Iron–gallium pairing in illuminated silicon: a wrong capture radius and its repair

The first calculation in this section is wrong. It gives an iron donor that light has made neutral the capture radius of a positive ion, and so predicts pairing that is too fast.

The model

A gallium-doped solar silicon wafer at T = 300 K has an acceptor density N_A = 10¹⁶ cm⁻³ and a dissolved iron density of 10¹² cm⁻³. Its absolute permittivity is ε = ε_r ε₀, with ε_r = 11.7 (compiled static value, Ioffe Institute). The elementary charge is q and Boltzmann's constant is k.

Gallium is modelled as a fixed point charge −q, and iron as a mobile donor that is either Fe⁺ or Fe⁰. Both charge states have the same assumed diffusion coefficient, D = 10⁻¹⁴ cm²/s. A pair forms whenever an iron atom of either charge comes within a contact distance of an acceptor, assumed to be a = 0.5 nm. Beyond that distance the sole interaction is the unscreened Coulomb force. Pairs are taken not to dissociate, in light or in darkness, so the time calculated is that of capture alone. The iron can occupy at most a fraction 1 × 10⁻⁴ of the acceptors, and N_A is held constant.

Strong illumination maintains an excess carrier density Δn = 10¹⁶ cm⁻³. With the equilibrium electrons omitted, the electron and hole densities are n = Δn and p = N_A + Δn. The quantity sought is the pairing time in this light.

Each acceptor is treated as an isolated sink surrounded by a steady diffusion field. Let N be the density of unpaired iron far from the sinks, and J the number of atoms that reach one sink per unit time. The capture radius R is defined by J = 4πDRN. The balance dN/dt = −N_A J then gives an exponential decay with time constant

τ = 1/(4πDR N_A).   (1)

The wrong attempt

The attempt argues that iron is a donor and gallium an acceptor, so that the two attract as opposite ions. It takes for the capture radius the distance at which their Coulomb energy q²/(4πεr) equals kT:

R = r_c, where r_c = q²/(4πεkT).   (W1, wrong in this light)

This radius is 4.76 nm. Substitution in (1) gives

τ = τ_C, where τ_C = εkT/(q²DN_A).   (W2, wrong in this light)

The attempt concludes that the illuminated wafer pairs with a time constant of 1670 s.

The symptom

The answer (W2) does not contain Δn. It is the same in darkness as in any light, although it rests on the charge of the iron, and the carriers change that charge.

Let f be the fraction of the unpaired iron that is positive. Fe⁺ captures electrons at the rate γ_n n, and Fe⁰ captures holes at the rate γ_p p. The assumed coefficients are γ_n = 10⁻⁷ cm³/s and γ_p = 10⁻⁹ cm³/s, and thermal emission from the donor level is omitted. The steady balance γ_n n f = γ_p p(1 − f) gives

f = γ_p p/(γ_n n + γ_p p).   (2)

In darkness f = 1. In the stated light f = 0.0196, so the model's iron is neutral for 98.0 percent of the time.

Now test whether neutral atoms can carry the current that (W1) demands. With no force acting, the inward current through a sphere of radius r is J = 4πr²D dc/dr, where c(r) is the local density of unpaired iron. For constant J and c(∞) = N,

c(r) = N − J/(4πDr).   (3)

Inserting J = 4πDr_c N gives c(r) = N(1 − r_c/r). This density is negative everywhere between a and r_c, and at contact it is c(a) = −8.52 N. A negative density is impossible. By (3), the condition c(a) ≥ 0 limits the current of neutral atoms to 4πDaN, and the attempt exceeds this limit by a factor of 9.52.

The faulty line

The fault is in (W1). The factor q² in r_c is the product of the magnitudes of two charges, one on the acceptor and one on the donor. For Fe⁰ the second is zero, and the model contains neither a force nor a sink at the distance r_c. Equation (1) and the substitution that leads to (W2) are sound.

Replacing r_c by f r_c does not complete the repair. That radius is 0.0933 nm, smaller than the contact distance, and it vanishes for neutral atoms, which still reach the acceptor by diffusion. Drift and contact have to be treated together.

The mended derivation

Take f to be independent of position, with (2) evaluated at the bulk carrier densities, and take the charge to switch much faster than the atom moves. The assumed parameters satisfy the second premise. The charge relaxes at the rate γ_n n + γ_p p, which is at least 1.0 × 10⁷ s⁻¹. The rates of diffusion and of ionic drift over the contact distance are D/a² = 4.0 s⁻¹ and Dr_c/a³ = 38 s⁻¹.

All the iron diffuses, while the positive part fc also drifts, with the Einstein mobility qD/(kT). The total density therefore moves in the mean potential energy

V(r) = −f q²/(4πεr) = −f kT r_c/r.   (4)

The inward current is

J = 4πr²D [dc/dr + (c/kT) dV/dr] = 4πr²D exp(−V/kT) d[c exp(V/kT)]/dr.   (5)

In the steady state J does not depend on r. Multiply (5) by exp(V/kT)/(4πr²D) and integrate from a to infinity, with c(a) = 0, c(∞) = N and V(∞) = 0. The right side gives N, and the definition of R yields

1/R = ∫ exp(V/kT) dr/r², taken from a to ∞.   (6)

For the potential (4), the substitution u = 1/r turns this into the integral of exp(−f r_c u) from 0 to 1/a. Hence

R = f r_c/[1 − exp(−f r_c/a)],   (7)

τ = τ_C [1 − exp(−f r_c/a)]/f.   (8)

The corresponding density is

c(r) = N [1 − exp(f r_c/r − f r_c/a)]/[1 − exp(−f r_c/a)].

It is positive for every r > a, so the symptom has gone.

For a singly charged donor, f = 1, and for r_c much larger than a, equation (7) gives R = r_c. The Coulomb-capture time is then

τ = εkT/(q²DN_A).   (9)

Its premises are a mobile donor that stays singly positive, fixed singly negative acceptors acting as isolated sinks, r_c ≫ a, and no screening, dissociation or acceptor depletion. In the dark wafer the relative difference between (8) and (9) is exp(−r_c/a) = 7.3 × 10⁻⁵. The time r_c²/D for diffusion across the capture region is a fraction 4πr_c³N_A = 0.014 of τ_C, consistent with a steady diffusion field. The attempt has thus calculated the dark pairing time.

For f r_c much smaller than a, expansion of (7) gives R ≈ a + f r_c/2. A fully neutral donor has R = a and

τ₀ = 1/(4πDaN_A),   (10)

which contains neither the charge nor the permittivity.

The size of the error

Equations (2), (7) and (8) give the following values for the model. The last column is the factor by which (W2) underestimates the time.

Δn (cm⁻³)      f      R (nm)      τ (s)      τ/τ_C
0 (dark)      1      4.76      1670      1.00
10¹⁴      0.502      2.41      3300      1.97
10¹⁵      0.0991      0.772      1.03 × 10⁴      6.16
10¹⁶      0.0196      0.548      1.45 × 10⁴      8.69
neutral limit      0      0.5      1.59 × 10⁴      9.52

In the stated light the pairing time is 1.45 × 10⁴ s, against the wrong 1670 s: the attempt is too fast by a factor of 8.69. After one interval τ_C it predicts that 63 percent of the iron has paired, whereas the mended result is 11 percent. An acceptor density inferred from the illuminated pairing time by means of (9) would be 1.15 × 10¹⁵ cm⁻³, too low by the same factor.

Screening by the photocarriers cannot remove the discrepancy. A screened potential lies between (4) and zero, so by (6) its capture radius lies between a and the value (7). In the stated light, screening can therefore lengthen the time by at most 9.6 percent, up to τ₀.

The error factor belongs to the model. By (8) it is independent of the common diffusion coefficient D, but it depends on the assumed ratio γ_n/γ_p through f and on the assumed contact distance. Doubling a lowers it to 4.55. As f tends to zero it approaches r_c/a, the ratio of the attractive-ion radius to the contact distance.

How much light does it take to make (W2) fail? The plot shows τ/τ_C from (2) and (8) against Δn, with T = 300 K, N_A = 10¹⁶ cm⁻³ and γ_n/γ_p = 100 held fixed, for a = 0.5 nm and for twice that distance. For the smaller distance the factor rises from 1 in weak light to 1.97 already at Δn = 10¹⁴ cm⁻³ and levels off a little below r_c/a = 9.52; doubling a hardly moves the onset but halves the plateau.

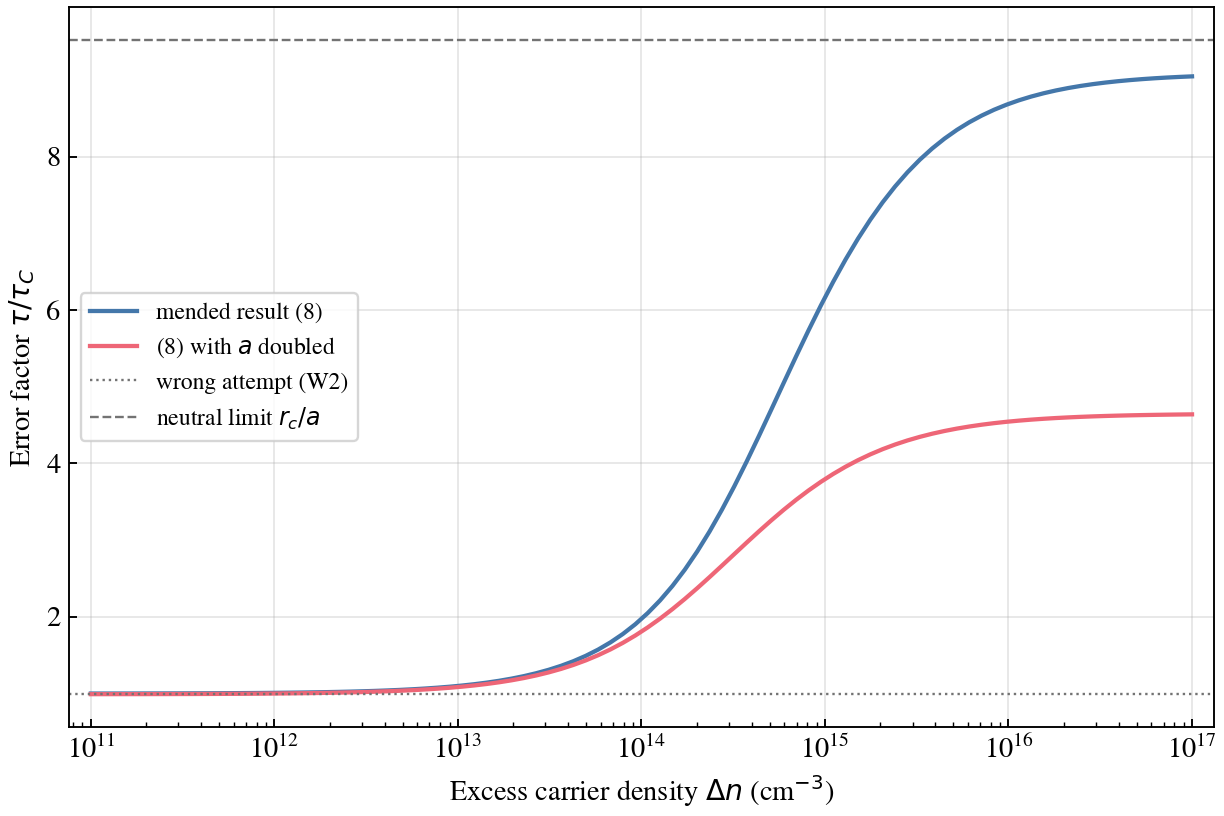

